# Critical silicon cap on deposited oxide in dichlorosilane and HCl

I want the size of the smallest silicon cap that can grow on an oxide surface, and the work needed to make it, as functions of the gas composition. I get the driving force from the gas reaction, then the best cap shape at fixed volume, then the maximum of the work over volume.

## Premises and conventions

1. The temperature $T$ and the total pressure are fixed. The gas is an ideal mixture, large enough that forming one cap leaves its partial pressures unchanged. $P_{\rm DCS}$ and $P_{\rm HCl}$ are the partial pressures at the oxide surface.
2. The cap exchanges silicon with the gas through one reaction,
$$\mathrm{SiH_2Cl_2(g)\rightleftharpoons Si(s)+2\,HCl(g)}.$$
The oxide itself does not react.
3. The cap is pure, unstrained silicon with the bulk free energy and a fixed volume $\Omega$ per atom. I treat the number of atoms $n=V/\Omega$ as continuous.
4. The oxide is flat, rigid and uniform. The silicon–gas, oxide–gas and oxide–silicon interfaces have constant, isotropic free energies per area $\gamma$, $\gamma_{\rm og}$ and $\gamma_{\rm os}$, taken at the fixed gas composition. The contact line carries no energy of its own.
5. The trial shapes are spherical caps. I write
$$m=\frac{\gamma_{\rm og}-\gamma_{\rm os}}{\gamma},\qquad -1<m<1.$$

The standard state of each gas is the ideal gas at pressure $p^\circ$. The standard state of silicon is the flat bulk solid at the total pressure of the process. The equilibrium constant $K$ is dimensionless. Chemical potentials are per molecule or per atom, and $k$ is Boltzmann's constant.

## Driving force per atom

When one silicon atom joins bulk silicon, the gas loses one dichlorosilane molecule and gains two HCl molecules. The Gibbs energy changes by
$$\mu_{\rm Si}+2\mu_{\rm HCl}-\mu_{\rm DCS}.$$
I define the driving force $\Delta\mu$ as the negative of this change, so that $\Delta\mu>0$ favours deposition:
$$\Delta\mu=\mu_{\rm DCS}-2\mu_{\rm HCl}-\mu_{\rm Si}.$$

For an ideal gas component,
$$\mu_i=\mu_i^\circ+kT\ln\frac{P_i}{p^\circ}.$$
The definition of the equilibrium constant is
$$\mu_{\rm Si}+2\mu_{\rm HCl}^\circ-\mu_{\rm DCS}^\circ=-kT\ln K.$$
Inserting both gives
$$\Delta\mu=kT\left[\ln K+\ln\frac{P_{\rm DCS}}{p^\circ}-2\ln\frac{P_{\rm HCl}}{p^\circ}\right]
=kT\ln\frac{K\,p^\circ P_{\rm DCS}}{P_{\rm HCl}^2}.$$

One factor $p^\circ$ survives because the reaction turns one gas molecule into two. It makes the argument of the logarithm dimensionless. If the equilibrium constant is instead quoted as $K_p=Kp^\circ$, with the dimension of pressure, the argument reads $K_pP_{\rm DCS}/P_{\rm HCl}^2$.

The driving force vanishes at the HCl pressure
$$P_{\rm eq}=\sqrt{K\,p^\circ P_{\rm DCS}},$$
and in terms of it
$$\Delta\mu=2kT\ln\frac{P_{\rm eq}}{P_{\rm HCl}}.$$
For $P_{\rm HCl}<P_{\rm eq}$ flat silicon gains material. For $P_{\rm HCl}>P_{\rm eq}$ the reaction runs towards etching. From here on I take $P_{\rm HCl}<P_{\rm eq}$.

## Work to form a cap

Let the cap belong to a sphere of radius $R$, with height $h$ and base radius $a$. Its formation transfers $V/\Omega$ atoms, creates a curved silicon–gas area $A$, and replaces an oxide–gas area $\pi a^2$ by an oxide–silicon area of the same size. The work is therefore
$$\Delta G=-\frac{V}{\Omega}\Delta\mu+\gamma A+(\gamma_{\rm os}-\gamma_{\rm og})\pi a^2
=-\frac{V}{\Omega}\Delta\mu+\gamma\left(A-m\pi a^2\right).$$

I need the geometry. Slicing the sphere parallel to the oxide gives
$$V=\int_{R-h}^{R}\pi(R^2-s^2)\,ds=\frac{\pi h^2(3R-h)}{3}.$$
The contact angle $\theta$, measured through the silicon, satisfies $h=R(1-\cos\theta)$. The curved area is
$$A=2\pi R^2\int_0^\theta\sin\vartheta\,d\vartheta=2\pi R^2(1-\cos\theta)=2\pi Rh.$$
Pythagoras gives the base radius,
$$a^2=R^2-(R-h)^2=2Rh-h^2.$$

## Best shape at fixed volume

At fixed volume the term with $\Delta\mu$ is constant, so I minimise the interfacial part
$$E=\gamma(A-m\pi a^2).$$
The volume formula gives $R=V/(\pi h^2)+h/3$. Hence
$$\frac{A}{\pi}=\frac{2V}{\pi h}+\frac{2h^2}{3},\qquad
a^2=\frac{2V}{\pi h}-\frac{h^2}{3},$$
and
$$\frac{E}{\pi\gamma}=(1-m)\frac{2V}{\pi h}+\frac{(2+m)h^2}{3}.$$

Both coefficients are positive for $-1<m<1$. The second derivative with respect to $h$,
$$\frac{4(1-m)V}{\pi h^3}+\frac{2(2+m)}{3},$$
is positive for every $h>0$. The function is convex, so its stationary point is its one minimum. Setting the first derivative to zero gives
$$h^3=\frac{3(1-m)V}{\pi(2+m)}.$$
This height is admissible. The condition $a^2>0$ requires
$$\frac{h^2}{3}<\frac{2V}{\pi h},$$
which at this height becomes $1-m<2(2+m)$, or $m>-1$.

Now I put $V=\pi h^2(3R-h)/3$ back into the stationary condition:
$$(2+m)h=(1-m)(3R-h).$$
Collecting the terms in $h$ gives $3h=3R(1-m)$, so
$$h=R(1-m).$$
Comparison with $h=R(1-\cos\theta)$ gives Young's equation,
$$\cos\theta=m=\frac{\gamma_{\rm og}-\gamma_{\rm os}}{\gamma}.$$
The angle thus follows from the minimisation and does not depend on the cap volume.

With this angle the volume is
$$V=\frac{\pi R^3}{3}(2+\cos\theta)(1-\cos\theta)^2=\frac{4\pi R^3}{3}f(\theta),$$
where
$$f(\theta)=\frac{(2+\cos\theta)(1-\cos\theta)^2}{4}.$$
The stationary condition also says that the first term of $E/(\pi\gamma)$ is twice the second. Their sum is $(2+m)h^2$, and so
$$E_{\min}=\pi\gamma(2+\cos\theta)R^2(1-\cos\theta)^2=4\pi R^2\gamma f(\theta).$$
The same factor $f$ multiplies the volume and the net interfacial energy. It is the fraction of a full sphere's volume contained in the cap.

## Critical radius and barrier

Along the sequence of best shapes the work is
$$\Delta G(R)=f(\theta)\left[4\pi R^2\gamma-\frac{4\pi R^3}{3}\frac{\Delta\mu}{\Omega}\right].$$
Its derivative is
$$\frac{d\Delta G}{dR}=8\pi f\gamma R\left(1-\frac{R\,\Delta\mu}{2\gamma\Omega}\right).$$
It is positive at small $R$ and changes sign once, at
$$\boxed{R^*=\frac{2\gamma\Omega}{\Delta\mu}
=\frac{2\gamma\Omega}{kT\ln\!\left(Kp^\circ P_{\rm DCS}/P_{\rm HCl}^2\right)}}$$
This point is the maximum. Since $\Delta\mu/\Omega=2\gamma/R^*$, the bracket in $\Delta G$ becomes
$$4\pi\gamma R^{*2}-\frac{8\pi}{3}\gamma R^{*2}=\frac{4\pi}{3}\gamma R^{*2},$$
and the barrier is
$$\boxed{\Delta G^*=\frac{4\pi}{3}\gamma R^{*2}f(\theta)
=\frac{16\pi\gamma^3\Omega^2}{3\,\Delta\mu^2}\,
\frac{(2+\cos\theta)(1-\cos\theta)^2}{4}}$$

I still have to show that no other route through the cap shapes is cheaper. A continuous route from no silicon to a cap larger than the critical one must pass through the critical volume $V^*$. At that volume every cap has an interfacial energy of at least $E_{\min}(V^*)$, so its work is at least $\Delta G^*$. The route along the best shapes has $\Delta G^*$ as its highest point. Within the family of spherical caps, $\Delta G^*$ is therefore the lowest possible maximum.

The contact angle enters the barrier but not $R^*$. With $m=\cos\theta$,
$$\frac{df}{dm}=-\frac{3}{4}(1-m^2)<0,$$
so a smaller contact angle lowers the barrier at fixed $\gamma$ and $\Delta\mu$.

## The same barrier, atom by atom

The critical cap contains
$$n^*=\frac{4\pi R^{*3}f}{3\Omega}$$
atoms. To see what each atom costs, I differentiate along the best shapes. From $dE_{\min}/dR=8\pi R\gamma f$ and $dn/dR=4\pi R^2f/\Omega$,
$$\frac{d\Delta G}{dn}=\frac{2\gamma\Omega}{R}-\Delta\mu.$$
For $R<R^*$ adding an atom costs free energy, and for $R>R^*$ it releases free energy.

Let $u=R/R^*$, so that $n=n^*u^3$ and $2\gamma\Omega/R=\Delta\mu/u$. Summing the cost up to the critical cap gives
$$\Delta G^*=n^*\Delta\mu\int_0^1\left(\frac1u-1\right)3u^2\,du=\frac{n^*\Delta\mu}{2}.$$
Inserting $n^*$ and $R^*$ returns the boxed barrier.

The condition $d\Delta G/dn=0$ also gives the HCl pressure that balances a cap of chosen radius $R$. With $\Delta\mu=2kT\ln(P_{\rm eq}/P_{\rm HCl})$ it reads
$$P_{\rm HCl}^{\rm bal}(R)=P_{\rm eq}\exp\!\left(-\frac{\gamma\Omega}{RkT}\right).$$
This lies below $P_{\rm eq}$. Between the two pressures, flat silicon gains material while a cap of radius $R$ lowers its free energy by shrinking. 

## Response to the gas composition

I now vary one partial pressure at a time and hold $T$, $K$, $\gamma$, $\Omega$ and $\theta$ fixed. The barrier is proportional to $\Delta\mu^{-2}$, and
$$\frac{\partial\Delta\mu}{\partial\ln P_{\rm HCl}}=-2kT,\qquad
\frac{\partial\Delta\mu}{\partial\ln P_{\rm DCS}}=kT.$$
With $\Delta G^*=n^*\Delta\mu/2$ the chain rule gives
$$\frac{\partial(\Delta G^*/kT)}{\partial\ln P_{\rm HCl}}=\frac{4\Delta G^*}{\Delta\mu}=2n^*,\qquad
\frac{\partial(\Delta G^*/kT)}{\partial\ln P_{\rm DCS}}=-n^*.$$

If I write the nucleation rate as $J=J_0\exp(-\Delta G^*/kT)$ and hold $J_0$ fixed, the local reaction order of nucleation is $-2n^*$ in HCl and $n^*$ in dichlorosilane. The factor 2 is the number of HCl molecules released per deposited atom. Because $n^*\propto\Delta\mu^{-3}$, the order in HCl grows in magnitude as HCl is added.

## Illustration: silicon on deposited TEOS oxide

I take a model silicon cap on a flat model surface of deposited TEOS oxide at 900 °C, which is 1173.15 K. The gas pressures are set as conditions of the exercise. The equilibrium constant, surface energy, atomic volume and contact angle are assumed parameters, so the results belong to the model.

| Quantity | Value | Status |
|---|---|---|
| $p^\circ$ | 100000 Pa | convention |
| $P_{\rm DCS}$ | 100 Pa | given |
| $P_{\rm HCl}$ | 400 Pa | given |
| $K$ | 0.3 | assumed |
| $\gamma$ | 1.2 J/m² | assumed |
| $\Omega$ | 0.02 nm³ | assumed |
| $\theta$ | 60° | assumed |

First I check the sign of the driving force. The balance pressure for flat silicon is $P_{\rm eq}=$ 1730 Pa, which exceeds the HCl pressure, so deposition is favoured. The argument of the logarithm is 18.8, and

$\Delta\mu=$ 0.296 eV per atom.

The critical radius follows as

$R^*=2\gamma\Omega/\Delta\mu=$ 1.01 nm.

This is the radius of the sphere to which the cap belongs. The cap itself has height $R^*(1-\cos\theta)=$ 0.506 nm and base radius $R^*\sin\theta=$ 0.876 nm.

The shape factor is $f=$ 0.156. The cap contains $n^*=$ 33.8 atoms in the continuum count, and its barrier is

$\Delta G^*=$ 5.01 eV $=$ 49.6 $kT$.

Finally I multiply the HCl pressure by 1.1 and leave the other inputs unchanged. The driving force falls to 0.277 eV and the barrier rises to 56.7 $kT$. At fixed $J_0$ the nucleation rate is multiplied by 7.97 × 10⁻⁴. The local order $-2n^*$, held constant over the same step, would give 0.00159. The full result is smaller because the critical cap grows while HCl is added.

The HCl pressure is varied along the horizontal axis, and the curves give the barrier in units of $kT$ for dichlorosilane pressures of 50, 100 and 200 Pa, with $T$, $K$, $\gamma$, $\Omega$ and $\theta$ held at the values of the illustration. Each curve steepens as HCl is added, and more dichlorosilane lowers the barrier at every HCl pressure shown.

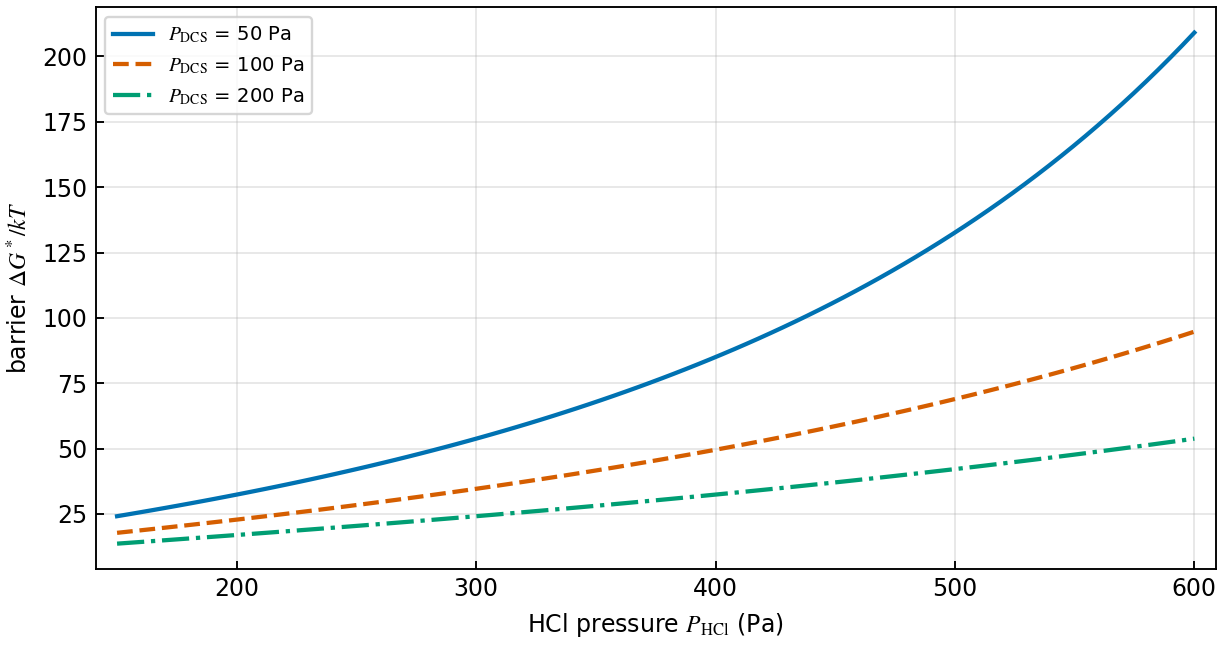

